# First-approximation binary diffusion coefficient of a hard-sphere gas

For two dilute hard-sphere gases with total number density $n$, reduced mass $m_r$ and collision distance $d_{12}$, the diffusion coefficient obtained from momentum exchange between drifting Maxwellians is

$$D_{12}=\frac{3}{8\,n\,d_{12}^2}\sqrt{\frac{k_BT}{2\pi m_r}} .$$

## Premises and conventions

1. Species 1 and 2 have masses $m_1,m_2$, number densities $n_1,n_2$ and $n=n_1+n_2$. The molecules are smooth elastic spheres of diameters $d_1,d_2$. They do not react, and no external force acts on them.
2. The gas is dilute. Collisions are binary, and the velocities of two molecules about to collide are uncorrelated, so the Boltzmann equation holds.
3. The temperature $T$ and the total pressure $p=nk_BT$ are uniform. Hence $n$ is uniform, while $n_1$ and $n_2$ vary in space.
4. Each species has a Maxwellian distribution with its own drift velocity $\mathbf u_i$:
$$f_i(\mathbf v_i)=n_i\left(\frac{m_i}{2\pi k_BT}\right)^{3/2}\exp\left[-\frac{m_i|\mathbf v_i-\mathbf u_i|^2}{2k_BT}\right].$$
"First approximation" means here that this form is adopted and that the momentum moment of the Boltzmann equation is imposed on it.
5. The state is stationary. Drift velocities and concentration gradients are small quantities of first order, and the momentum balance is kept to that order.

The reduced mass is $m_r=m_1m_2/(m_1+m_2)$. The centres of two unlike molecules are separated by $d_{12}=(d_1+d_2)/2$ at contact. The relative drift is $\mathbf w=\mathbf u_1-\mathbf u_2$, with magnitude $w$.

The diffusion coefficient is defined by the flux of species 1 relative to the number-averaged velocity $\mathbf V$:

$$\mathbf J_1=n_1(\mathbf u_1-\mathbf V)=-D_{12}\nabla n_1,\qquad \mathbf V=\frac{n_1\mathbf u_1+n_2\mathbf u_2}{n}. \tag{1}$$

## Step 1: momentum balance of one species

Multiply the Boltzmann equation for species 1 by $m_1\mathbf v_1$ and integrate over velocity. Collisions between two molecules of species 1 conserve the momentum of that species and drop out. What remains on the collision side is $\mathbf R_{12}$, the momentum that species 1 receives from species 2 per unit volume and time:

$$\frac{\partial (m_1n_1\mathbf u_1)}{\partial t}+\nabla\cdot\int m_1\mathbf v_1\mathbf v_1 f_1\,d^3v_1=\mathbf R_{12}.$$

For the drifting Maxwellian the integral equals $n_1k_BT\,\mathsf I+m_1n_1\mathbf u_1\mathbf u_1$, where $\mathsf I$ is the unit tensor. The time derivative vanishes in the stationary state, and the term $\mathbf u_1\mathbf u_1$ is of second order. With uniform $T$ this leaves

$$k_BT\,\nabla n_1=\mathbf R_{12}. \tag{2}$$

## Step 2: momentum transferred in one collision

Let $\mathbf g=\mathbf v_1-\mathbf v_2$ be the relative velocity before a collision and $\mathbf g'$ the one after it. The velocity of molecule 1 is the centre-of-mass velocity plus $m_2\mathbf g/(m_1+m_2)$. The centre-of-mass velocity is conserved, so molecule 1 gains the momentum

$$m_1(\mathbf v_1'-\mathbf v_1)=m_r(\mathbf g'-\mathbf g).$$

At contact, smooth spheres exchange an impulse along the unit vector $\mathbf k$ joining their centres. The component of $\mathbf g$ along $\mathbf k$ is reversed and the perpendicular component is kept:

$$\mathbf g'=\mathbf g-2(\mathbf g\cdot\mathbf k)\mathbf k .$$

Let $\psi$ be the acute angle between the line of centres and the direction of $\mathbf g$. For impact parameter $b$, the geometry of contact gives $\sin\psi=b/d_{12}$. The deflection angle $\chi$ between $\mathbf g$ and $\mathbf g'$ therefore satisfies

$$1-\cos\chi=2\cos^2\psi=2\left(1-\frac{b^2}{d_{12}^2}\right).$$

Impact parameters are distributed uniformly over the area perpendicular to $\mathbf g$. Integration over the azimuth cancels the components of $\mathbf g'$ perpendicular to $\mathbf g$. The remaining integral gives

$$\int(\mathbf g'-\mathbf g)\,b\,db\,d\varphi=-Q\,\mathbf g,$$

$$Q=2\pi\int_0^{d_{12}}2\left(1-\frac{b^2}{d_{12}^2}\right)b\,db
=4\pi\left(\frac{d_{12}^2}{2}-\frac{d_{12}^2}{4}\right)=\pi d_{12}^2. \tag{3}$$

The momentum-transfer cross-section $Q$ is thus independent of the relative speed.

## Step 3: distribution of the relative velocity

The number of collisions per unit volume and time with given velocities and impact parameter is $f_1f_2\,g\,b\,db\,d\varphi\,d^3v_1d^3v_2$, where $g=|\mathbf g|$. Multiplying by the momentum gain and using equation (3) gives

$$\mathbf R_{12}=-m_r\pi d_{12}^2\int\!\!\int f_1f_2\,g\,\mathbf g\,d^3v_1d^3v_2
=-n_1n_2m_r\pi d_{12}^2\,\langle g\,\mathbf g\rangle. \tag{4}$$

The angle brackets denote an average over independent pairs of unlike molecules. Each Cartesian component of $\mathbf v_i$ is Gaussian with mean $u_{i}$ and variance $k_BT/m_i$. The difference of two independent Gaussian variables is Gaussian; its mean is the difference of the means and its variance is the sum of the variances. Hence $\mathbf g$ has mean $\mathbf w$ and, in each component, variance

$$s^2=\frac{k_BT}{m_1}+\frac{k_BT}{m_2}=\frac{k_BT}{m_r}.$$

Its normalised distribution is

$$F(\mathbf g)=\frac{1}{(2\pi s^2)^{3/2}}\exp\left[-\frac{|\mathbf g-\mathbf w|^2}{2s^2}\right].$$

## Step 4: the average for a small drift

Let $\mu$ be the cosine of the angle between $\mathbf g$ and $\mathbf w$. By rotational symmetry about $\mathbf w$, the vector $\langle g\mathbf g\rangle$ points along $\mathbf w$, with component $A=\langle g^2\mu\rangle$. Let $F_0$ denote $F$ at zero drift. Then

$$F=F_0\,e^{-w^2/(2s^2)}\,e^{gw\mu/s^2}.$$

The factor $g^2\mu$ is odd in $\mu$, so odd powers of $\mu$ from the second exponential contribute. They are

$$\frac{gw\mu}{s^2}+\frac{g^3w^3\mu^3}{6s^6}+\dots$$

Write $\langle\cdot\rangle_0$ for averages with $F_0$. This distribution is isotropic, so $\langle\mu^2\rangle_0=1/3$ and $\langle\mu^4\rangle_0=1/5$, independently of $g$. Through third order in $w$,

$$A=\frac{w}{3s^2}\langle g^3\rangle_0\left(1-\frac{w^2}{2s^2}\right)+\frac{w^3}{30s^6}\langle g^5\rangle_0 .$$

The two speed moments follow from the substitution $t=g^2/(2s^2)$:

$$\langle g^3\rangle_0=\sqrt{\frac{2}{\pi}}\frac{1}{s^3}\int_0^\infty g^5e^{-g^2/(2s^2)}dg
=\sqrt{\frac{2}{\pi}}\frac{8s^6}{s^3}=8\sqrt{\frac{2}{\pi}}\,s^3,$$

$$\langle g^5\rangle_0=\sqrt{\frac{2}{\pi}}\frac{48s^8}{s^3}=6s^2\langle g^3\rangle_0 .$$

Inserting them gives

$$A=\frac{8}{3}\sqrt{\frac{2}{\pi}}\,s\,w\left[1+\left(\frac35-\frac12\right)\frac{w^2}{s^2}\right]
=\frac{8}{3}\sqrt{\frac{2}{\pi}}\,s\,w\left[1+\frac{w^2}{10s^2}\right]. \tag{5}$$

To first order in the drift, the bracket equals 1. Its second term measures the leading correction to linear friction within the drifting-Maxwellian model.

The full average $A$ over $F$ is compared here with its linear and third-order forms from equation (5), all divided by the linear form and plotted against $w/s$; in these variables no other parameter enters. The three merge at small drift. As the drift grows, the linear form falls below the full average, while the third-order form follows it further and then rises above it.

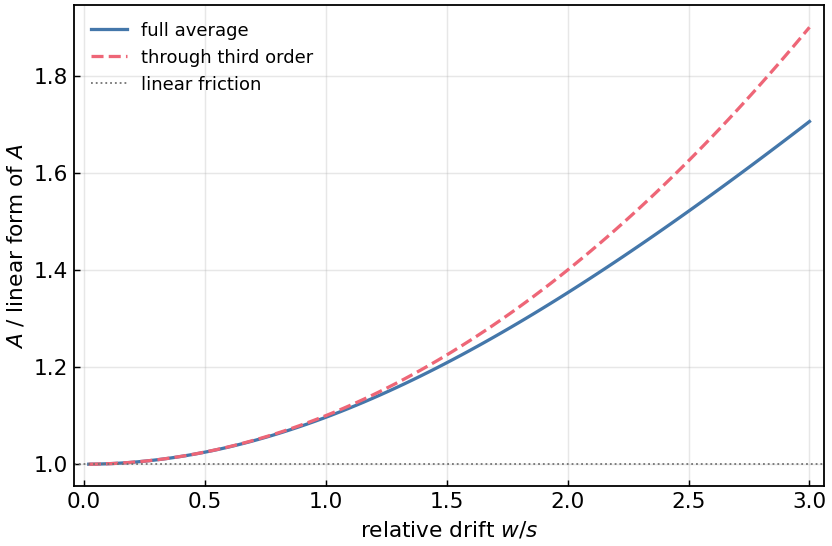

## Step 5: friction between the species

Substitute the linear part of equation (5) into equation (4). Since $\pi\sqrt{2/\pi}=\sqrt{2\pi}$ and $m_rs=\sqrt{m_rk_BT}$,

$$\mathbf R_{12}=-\frac{8}{3}\,n_1n_2\,d_{12}^2\sqrt{2\pi m_rk_BT}\;(\mathbf u_1-\mathbf u_2). \tag{6}$$

The force opposes the relative drift. Exchanging the labels reverses its sign, so the forces on the two species cancel in the sum. Adding the two balances of the form (2) then gives $\nabla p=0$, in agreement with premise 3.

## Step 6: diffusion coefficient

Inserting $\mathbf V$ into equation (1) expresses the flux through the relative drift:

$$\mathbf J_1=n_1\,\frac{(n_1+n_2)\mathbf u_1-n_1\mathbf u_1-n_2\mathbf u_2}{n}=\frac{n_1n_2}{n}(\mathbf u_1-\mathbf u_2).$$

Equations (2) and (6) give

$$n_1n_2(\mathbf u_1-\mathbf u_2)=-\frac{3k_BT}{8d_{12}^2\sqrt{2\pi m_rk_BT}}\,\nabla n_1 .$$

Division by $n$ and comparison with $\mathbf J_1=-D_{12}\nabla n_1$ yield

$$\boxed{D_{12}=\frac{3}{8\,n\,d_{12}^2}\sqrt{\frac{k_BT}{2\pi m_r}}} \tag{7}$$

The product $n_1n_2$ in the friction cancels against the same product in the flux. At fixed $n$ and $T$, $D_{12}$ is therefore independent of composition in this approximation. It is also symmetric in the two species. With $n=p/(k_BT)$,

$$D_{12}=\frac{3k_BT}{8\,p\,d_{12}^2}\sqrt{\frac{k_BT}{2\pi m_r}},$$

so $D_{12}\propto T^{3/2}/p$ for fixed diameters.

## Numerical illustration: silane in hydrogen

Consider a non-reacting hard-sphere model of silane (species 1) in hydrogen (species 2) at 100 Pa and 900 K. The molecular masses are 32.12 amu and 2.016 amu. The diameters are assumed to be 0.42 nm for silane and 0.28 nm for hydrogen. The results below belong to this model.

The intermediate quantities are:

| Quantity | Value |
|---|---|
| Collision distance $d_{12}$ | 0.350 nm |
| Reduced mass $m_r$ | 1.90 amu |
| Total number density $n$ | 8.05 × 10²¹ m⁻³ |
| Thermal velocity scale $s$ | 1990 m/s |

Equation (7) gives

$D_{12}=$ 0.301 m²/s, or 3010 cm²/s.

Let the silane mole fraction $x_1=n_1/n$ be 0.1 at the point considered, and let it rise along $z$ with a gradient of 2 m⁻¹. The diffusive silane flux is directed towards negative $z$ and has magnitude

$nD_{12}\,dx_1/dz=$ 4.85 × 10²¹ m⁻² s⁻¹.

The corresponding relative drift speed follows from $\mathbf J_1=nx_1(1-x_1)\mathbf w$:

$$w=\frac{D_{12}}{x_1(1-x_1)}\frac{dx_1}{dz}.$$

Its value is 6.70 m/s, which is less than one hundredth of $s$. The leading relative correction to the linear friction, $w^2/(10s^2)$ from equation (5), is 1.1 × 10⁻⁶.